# Singlet and triplet excitations with the two-electron exchange kernel

## System and statement

Two electrons move in the field of two fixed protons A and B, a distance $R$ apart. In atomic units (energies in hartree, lengths in bohr), and without the constant nuclear repulsion, the Hamiltonian is

$$
H=h(1)+h(2)+\frac1{r_{12}},\qquad h=-\tfrac12\nabla^2-\frac1{r_A}-\frac1{r_B}.
$$

The minimal basis consists of a real, normalised $s$ function $g_A$ on one proton and its mirror image $g_B$ on the other, with overlap $S$. Their orthonormal combinations

$$
\varphi_i=\frac{g_A+g_B}{\sqrt{2(1+S)}},\qquad \varphi_a=\frac{g_A-g_B}{\sqrt{2(1-S)}}
$$

are even and odd under inversion. The restricted reference state has both electrons in $\varphi_i$. We write $\mathrm i$ for the imaginary unit, $h_{ii}$ and $h_{aa}$ for the diagonal elements of $h$, and

$$
(f|g)=\iint\frac{f(\mathbf r)\,g(\mathbf r')}{|\mathbf r-\mathbf r'|}\,\mathrm d^3r\,\mathrm d^3r'
$$

for the Coulomb product, which is positive definite. With the transition density $\Phi=\varphi_i\varphi_a$, the two-electron integrals are

$$
J_{mn}=(\varphi_m^2|\varphi_n^2),\qquad \kappa=(ia|ia)=(\Phi|\Phi)>0,
$$

where $m$ and $n$ stand for $i$ or $a$. Parity makes $h_{ia}$, $(\varphi_i^2|\Phi)$ and $(\varphi_a^2|\Phi)$ vanish. We define

$$
d=h_{aa}-h_{ii}+J_{ia}-J_{ii} \tag{1}
$$

and take $d>0$ as a premise. The first derivation identifies $d$ as the Kohn–Sham gap. The result to be proved is that, with exchange and without correlation, the singlet and triplet frequencies of the transition $i\to a$ obey

$$
\omega_{\mathrm S}^2=d\,(d+2\kappa),\qquad \omega_{\mathrm T}^2=d\,(d-2\kappa). \tag{2}
$$

## First derivation: poles of the density response

### The kernel

Each spin $\sigma$ has one occupied Kohn–Sham orbital $\psi_\sigma$, with density $n_\sigma=|\psi_\sigma|^2$; the opposite spin is denoted $\bar\sigma$. Fock exchange couples orbitals of equal spin, so each orbital exchanges with itself and with no other:

$$
E_x=-\tfrac12\sum_\sigma(n_\sigma|n_\sigma).
$$

The orbital-dependent functional has become an explicit functional of the spin densities. In the time domain we evaluate it with the instantaneous orbitals. Its derivative is $v_{x\sigma}=-v_H[n_\sigma]$, where $v_H[n]$ is the Coulomb potential of the density $n$. Adding the Hartree potential $v_H[n_\uparrow+n_\downarrow]$ gives the Kohn–Sham Hamiltonian

$$
h_{s\sigma}(t)=h+v_H[n_{\bar\sigma}(t)]. \tag{3}
$$

A second derivative gives the exchange kernel and the combined Hartree-exchange kernel,

$$
f_{x,\sigma\sigma'}=-\frac{\delta_{\sigma\sigma'}}{|\mathbf r-\mathbf r'|},\qquad
f_{Hx,\sigma\sigma'}=\frac{1-\delta_{\sigma\sigma'}}{|\mathbf r-\mathbf r'|}. \tag{4}
$$

Both are independent of frequency, because (3) depends on the density at the same instant.

In the reference state $n_\uparrow=n_\downarrow=\varphi_i^2$. The operator (3) is then even, and hence diagonal in $\varphi_i$ and $\varphi_a$, with eigenvalues

$$
\varepsilon_i=h_{ii}+J_{ii},\qquad \varepsilon_a=h_{aa}+J_{ia}.
$$

Their difference is the $d$ of (1).

### The Kohn–Sham response

Let the Kohn–Sham potential of spin $\sigma$ change by a small real amount $\delta v_{s\sigma}(\mathbf r,t)$, with matrix element $v_\sigma=\int\Phi\,\delta v_{s\sigma}\,\mathrm d^3r$. To first order and up to a phase, the orbital becomes $\varphi_i+c_\sigma\varphi_a$, where

$$
\mathrm i\,\dot c_\sigma=d\,c_\sigma+v_\sigma .
$$

The density changes by $\delta n_\sigma=q_\sigma\Phi$, with $q_\sigma=2\,\mathrm{Re}\,c_\sigma$. Eliminating the imaginary part of $c_\sigma$ leaves $\ddot q_\sigma+d^2q_\sigma=-2d\,v_\sigma$. For a Fourier component proportional to $e^{-\mathrm i\omega t}$ this reads

$$
q_\sigma=\lambda(\omega)\,v_\sigma,\qquad
\lambda(\omega)=\frac{2d}{\omega^2-d^2}=\frac1{\omega-d}-\frac1{\omega+d}. \tag{5}
$$

The Kohn–Sham response function of each spin is therefore the single product $\lambda(\omega)\Phi(\mathbf r)\Phi(\mathbf r')$.

### Self-consistency

The change of the Kohn–Sham potential is the sum of an applied potential $\delta v_\sigma$ and the potential induced through the kernel (4). The applied part has the matrix element $b_\sigma=\int\Phi\,\delta v_\sigma\,\mathrm d^3r$. The induced part is $v_H[q_{\bar\sigma}\Phi]$, with matrix element $\kappa q_{\bar\sigma}$. The Dyson equation of linear response thus reduces to

$$
q_\uparrow=\lambda\,(b_\uparrow+\kappa q_\downarrow),\qquad
q_\downarrow=\lambda\,(b_\downarrow+\kappa q_\uparrow).
$$

The combinations $q_\pm=q_\uparrow\pm q_\downarrow$ and $b_\pm=b_\uparrow\pm b_\downarrow$ decouple:

$$
q_\pm=\frac{\lambda}{1\mp\lambda\kappa}\,b_\pm=\frac{2d}{\omega^2-d\,(d\pm2\kappa)}\,b_\pm . \tag{6}
$$

The field $b_+$ couples to the total density, a scalar under spin rotations, which connects a singlet to singlets. The field $b_-$ couples to the spin density, the $z$ component of a vector in spin space, which connects a singlet to triplet states of zero spin projection. The poles of $q_+$ are therefore the singlet frequencies and those of $q_-$ the triplet frequencies. This proves (2).

### Single-pole limit and instability

The single-pole approximation keeps the resonant term $1/(\omega-d)$ of (5) and drops the other. The pole condition $1\mp\lambda\kappa=0$ then gives

$$
\omega_{\mathrm S}^{\mathrm{sp}}=d+\kappa,\qquad \omega_{\mathrm T}^{\mathrm{sp}}=d-\kappa. \tag{7}
$$

For $2\kappa<d$ the square roots of (2) can be expanded,

$$
\omega_{\mathrm S,\mathrm T}=d\pm\kappa-\frac{\kappa^2}{2d}+O\!\left(\frac{\kappa^3}{d^2}\right),
$$

so (7) is the first order in $\kappa/d$. Since $\omega_{\mathrm S,\mathrm T}^2=(d\pm\kappa)^2-\kappa^2$, each real frequency lies below its single-pole value.

At $\omega=0$, (6) gives the static spin response $q_-/b_-=-2/(d-2\kappa)$, which diverges at $d=2\kappa$. For $0<d<2\kappa$ the triplet poles lie at

$$
\omega_{\mathrm T}=\pm\,\mathrm i\,\Gamma,\qquad \Gamma=\sqrt{d\,(2\kappa-d)}.
$$

The linearised equations then have a solution in which a spin density grows as $e^{\Gamma t}$ without any applied field.

## Second derivation: small oscillations of a determinant

### The energy surface

This route starts from $H$ and uses neither a Kohn–Sham potential nor a kernel. The trial state $\Psi$ is a Slater determinant with one spin-up and one spin-down electron. Up to a phase, any normalised orbital in the basis can be written

$$
\psi_\sigma=\sqrt{1-p_\sigma}\;\varphi_i+z_\sigma\varphi_a,\qquad
z_\sigma=x_\sigma+\mathrm i y_\sigma,\qquad p_\sigma=|z_\sigma|^2\le1 .
$$

Its density is

$$
n_\sigma=(1-p_\sigma)\,\varphi_i^2+p_\sigma\,\varphi_a^2+2x_\sigma\sqrt{1-p_\sigma}\;\Phi .
$$

The two spin functions are orthogonal, so the expectation value of $H$ is that of the spatial product $\psi_\uparrow(1)\psi_\downarrow(2)$:

$$
E=\sum_\sigma\langle\psi_\sigma|h|\psi_\sigma\rangle+(n_\uparrow|n_\downarrow). \tag{8}
$$

Each one-electron term equals $(1-p_\sigma)h_{ii}+p_\sigma h_{aa}$. With the parity rules, the Coulomb term is

$$
\begin{aligned}
(n_\uparrow|n_\downarrow)={}&(1-p_\uparrow)(1-p_\downarrow)J_{ii}+(p_\uparrow+p_\downarrow-2p_\uparrow p_\downarrow)J_{ia}+p_\uparrow p_\downarrow J_{aa}\\
&+4\kappa x_\uparrow x_\downarrow\sqrt{(1-p_\uparrow)(1-p_\downarrow)} .
\end{aligned}
$$

On collecting terms, the coefficient of $p_\uparrow+p_\downarrow$ is the combination (1):

$$
E=E_0+d\,(p_\uparrow+p_\downarrow)+G\,p_\uparrow p_\downarrow+4\kappa x_\uparrow x_\downarrow\sqrt{(1-p_\uparrow)(1-p_\downarrow)}. \tag{9}
$$

Here $E_0=2h_{ii}+J_{ii}$ is the energy of the restricted state. The constant $G=J_{ii}+J_{aa}-2J_{ia}$ is the Coulomb product of $\varphi_a^2-\varphi_i^2$ with itself, so $G\ge0$. No term of (9) is linear in $x_\sigma$ or $y_\sigma$, and the restricted state is stationary at every bond length.

### Equations of motion

The time-dependent variational principle makes the time integral of $L=\langle\Psi|\mathrm i\partial_t-H|\Psi\rangle$ stationary. The omitted orbital phases add a total time derivative to $L$ and do not affect the motion. For each orbital,

$$
\langle\psi_\sigma|\mathrm i\partial_t|\psi_\sigma\rangle=-\tfrac{\mathrm i}{2}\dot p_\sigma+\mathrm i z_\sigma^*\dot z_\sigma=y_\sigma\dot x_\sigma-x_\sigma\dot y_\sigma .
$$

Hence $L=\sum_\sigma(y_\sigma\dot x_\sigma-x_\sigma\dot y_\sigma)-E$, and the Euler–Lagrange equations are

$$
2\dot x_\sigma=\frac{\partial E}{\partial y_\sigma},\qquad 2\dot y_\sigma=-\frac{\partial E}{\partial x_\sigma}. \tag{10}
$$

They keep their form under the orthogonal transformation $z_\pm=x_\pm+\mathrm iy_\pm=(z_\uparrow\pm z_\downarrow)/\sqrt2$. Since $2x_\uparrow x_\downarrow=x_+^2-x_-^2$, the energy to second order is

$$
E=E_0+(d+2\kappa)\,x_+^2+(d-2\kappa)\,x_-^2+d\,(y_+^2+y_-^2). \tag{11}
$$

Equations (10) become $\dot x_\pm=d\,y_\pm$ and $\dot y_\pm=-(d\pm2\kappa)\,x_\pm$, so that

$$
\ddot x_\pm=-d\,(d\pm2\kappa)\,x_\pm . \tag{12}
$$

Each squared frequency is the product of two stiffnesses: $d$ for an imaginary admixture of $\varphi_a$, and $d\pm2\kappa$ for a real one.

### Spin of the modes

To first order in the amplitudes,

$$
\psi_\uparrow(1)\psi_\downarrow(2)=\varphi_i(1)\varphi_i(2)+z_+\Theta_++z_-\Theta_-,\qquad
\Theta_\pm=\frac{\varphi_a(1)\varphi_i(2)\pm\varphi_i(1)\varphi_a(2)}{\sqrt2}.
$$

In the antisymmetric state $\Psi$, the symmetric function $\Theta_+$ multiplies the singlet spin function, and the antisymmetric $\Theta_-$ multiplies the triplet function of zero projection. The plus mode of (12) is thus the singlet and the minus mode the triplet, which proves (2) a second time.

The energies of these two configurations, measured from the restricted state, are

$$
\langle\Theta_\pm|H|\Theta_\pm\rangle-E_0=h_{ii}+h_{aa}+J_{ia}\pm\kappa-E_0=d\pm\kappa .
$$

These are the single-pole values (7).

### The unrestricted minimum

For $d<2\kappa$ the coefficient of $x_-^2$ in (11) is negative, and the restricted state is a saddle point. To find the minimum, put $p=\sqrt{p_\uparrow p_\downarrow}$. Then $p_\uparrow+p_\downarrow\ge2p$, which implies $(1-p_\uparrow)(1-p_\downarrow)\le(1-p)^2$; also $x_\uparrow x_\downarrow\ge-p$. For $d>0$, (9) therefore obeys

$$
E-E_0\ge2\,(d-2\kappa)\,p+(G+4\kappa)\,p^2,
$$

with equality for the real amplitudes $z_\uparrow=-z_\downarrow=\sqrt p$. If $d\ge2\kappa$, the right side is non-negative and the restricted state is the lowest of the trial determinants. If $0<d<2\kappa$, the minimum lies at

$$
p_*=\frac{2\kappa-d}{G+4\kappa},\qquad E_*-E_0=-\frac{(2\kappa-d)^2}{G+4\kappa}, \tag{13}
$$

where the two spins occupy different orbitals, $\sqrt{1-p_*}\,\varphi_i\pm\sqrt{p_*}\,\varphi_a$. The triplet frequency thus turns imaginary at the same point, $d=2\kappa$, at which the unrestricted solution branches continuously from the restricted one.

## Dependence on the bond length

As a model basis take one Gaussian on each proton, $g_A=(2\alpha/\pi)^{3/4}e^{-\alpha r_A^2}$, with an assumed exponent $\alpha$ = 0.4 bohr$^{-2}$ that is the same at every $R$. The overlap is $S=e^{-\alpha R^2/2}$. The products $g_A^2$ and $g_Ag_B/S$ are unit Gaussian charges of exponent $2\alpha$, centred on A and on the bond midpoint. Define

$$
u_\beta(x)=\frac{\operatorname{erf}(\sqrt\beta\,x)}{x},\qquad u_\beta(0)=2\sqrt{\beta/\pi}.
$$

Such a charge has the potential $u_{2\alpha}(x)$ at a distance $x$ from its centre, and two of them a distance $x$ apart repel with energy $u_\alpha(x)$. The diagonal and off-diagonal kinetic integrals are $3\alpha/2$ and $S\alpha(3-\alpha R^2)/2$. With $U=u_\alpha(0)$, $V=u_\alpha(R)$ and $W=u_\alpha(R/2)$, expanding $\varphi_i$ and $\varphi_a$ gives

$$
h_{aa}-h_{ii}=\frac{2S}{1-S^2}\left[\tfrac12\alpha^2R^2+2u_{2\alpha}(R/2)-u_{2\alpha}(0)-u_{2\alpha}(R)\right],
$$

$$
J_{ii},\,J_{aa}=\frac{U+V\pm4SW+2S^2U}{2(1\pm S)^2},\qquad
J_{ia}=\frac{U+V-2S^2U}{2(1-S^2)},\qquad
\kappa=\frac{U-V}{2(1-S^2)},
$$

where the upper signs belong to $J_{ii}$. Equations (1), (2) and (7) then yield the following values for the model, with $R$ in bohr and energies in hartree.

| $R$ | $d$ | $\kappa$ | $\omega_{\mathrm S}$ | $d+\kappa$ | $\omega_{\mathrm T}$ | $d-\kappa$ |
|---|---|---|---|---|---|---|
| 1.0 | 0.732 | 0.129 | 0.850 | 0.860 | 0.589 | 0.603 |
| 1.5 | 0.549 | 0.141 | 0.675 | 0.689 | 0.383 | 0.408 |
| 2.0 | 0.395 | 0.157 | 0.529 | 0.552 | 0.179 | 0.238 |
| 2.5 | 0.282 | 0.176 | 0.424 | 0.459 | 0.141 i | 0.106 |
| 4.0 | 0.083 | 0.232 | 0.213 | 0.315 | 0.178 i | -0.149 |

The condition $d=2\kappa$ is met at $R_c$ = 2.25 bohr. There $\omega_{\mathrm T}$ vanishes, while its single-pole value is still positive and equals $\kappa$ = 0.167 hartree. At $R$ = 4.0 bohr, (13) gives $p_*$ = 0.410 and an energy 0.156 hartree below the restricted state.

As $R\to\infty$, the integrals give $d\simeq\alpha^2R^2S\to0$, $G\to0$ and $\kappa\to U/2$ = 0.357 hartree. Both frequencies in (2) tend to zero, the triplet along the imaginary axis, whereas the single-pole values tend to $\pm U/2$. In the same limit $p_*\to1/2$, and the unrestricted orbitals become $g_A$ and $g_B$, with one electron on each atom.

The full frequencies (2) and their single-pole values (7), plotted against $R$ at fixed $\alpha$ = 0.4 bohr$^{-2}$, lie close together for a short bond and separate as it is stretched. The triplet frequency falls to zero at $R_c$ = 2.25 bohr and continues as $\mathrm i\Gamma$, whereas $d-\kappa$ passes smoothly through this point and changes sign only at a larger distance. At large $R$ both $\omega_{\mathrm S}$ and $\Gamma$ decay towards zero, while the single-pole values remain $2\kappa$ apart.

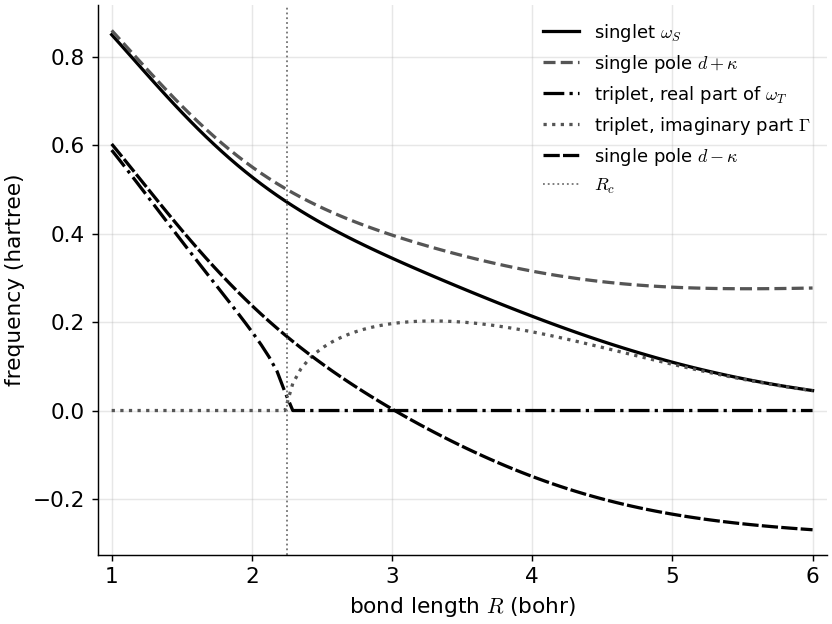

## What each route assumes

**Both routes** use fixed nuclei, a spin-free Hamiltonian, two real orbitals of opposite parity, a doubly occupied reference orbital and $d>0$. Both obtain the frequencies at first order in the displacement from the reference state. The Gaussian form of the basis enters the section on bond length and is not needed for (2).

**The response route** assumes a Kohn–Sham description of the time-dependent spin densities, with the correlation potential and kernel set to zero. One occupied orbital per spin is the premise that turns Fock exchange into the frequency-independent kernel (4). The same functional supplies the ground-state potential and the kernel, which fixes the gap as (1). The restriction to one transition reduces the Dyson equation to two algebraic equations. Excitation energies are identified with the poles of the response, and their spin follows from the operator that is perturbed.

**The variational route** assumes that the state remains a single determinant, with one electron of each spin, and that its motion makes the action stationary. Excitation energies are identified with normal-mode frequencies, and their spin follows from the symmetry of the wave function. Here $d$ enters as a stiffness of the energy surface, without reference to orbital eigenvalues. Since (9) holds at finite amplitude, this route also gives the unrestricted minimum (13).

The two sets of premises lead to the same frequencies because the derivative of (8) with respect to $\psi_\sigma^*$ is $(h+v_H[n_{\bar\sigma}])\psi_\sigma$, which is the Kohn–Sham operator (3) acting on the occupied orbital. For two electrons of opposite spin, the variational determinant and the Kohn–Sham system with the exchange kernel obey the same orbital equations of motion.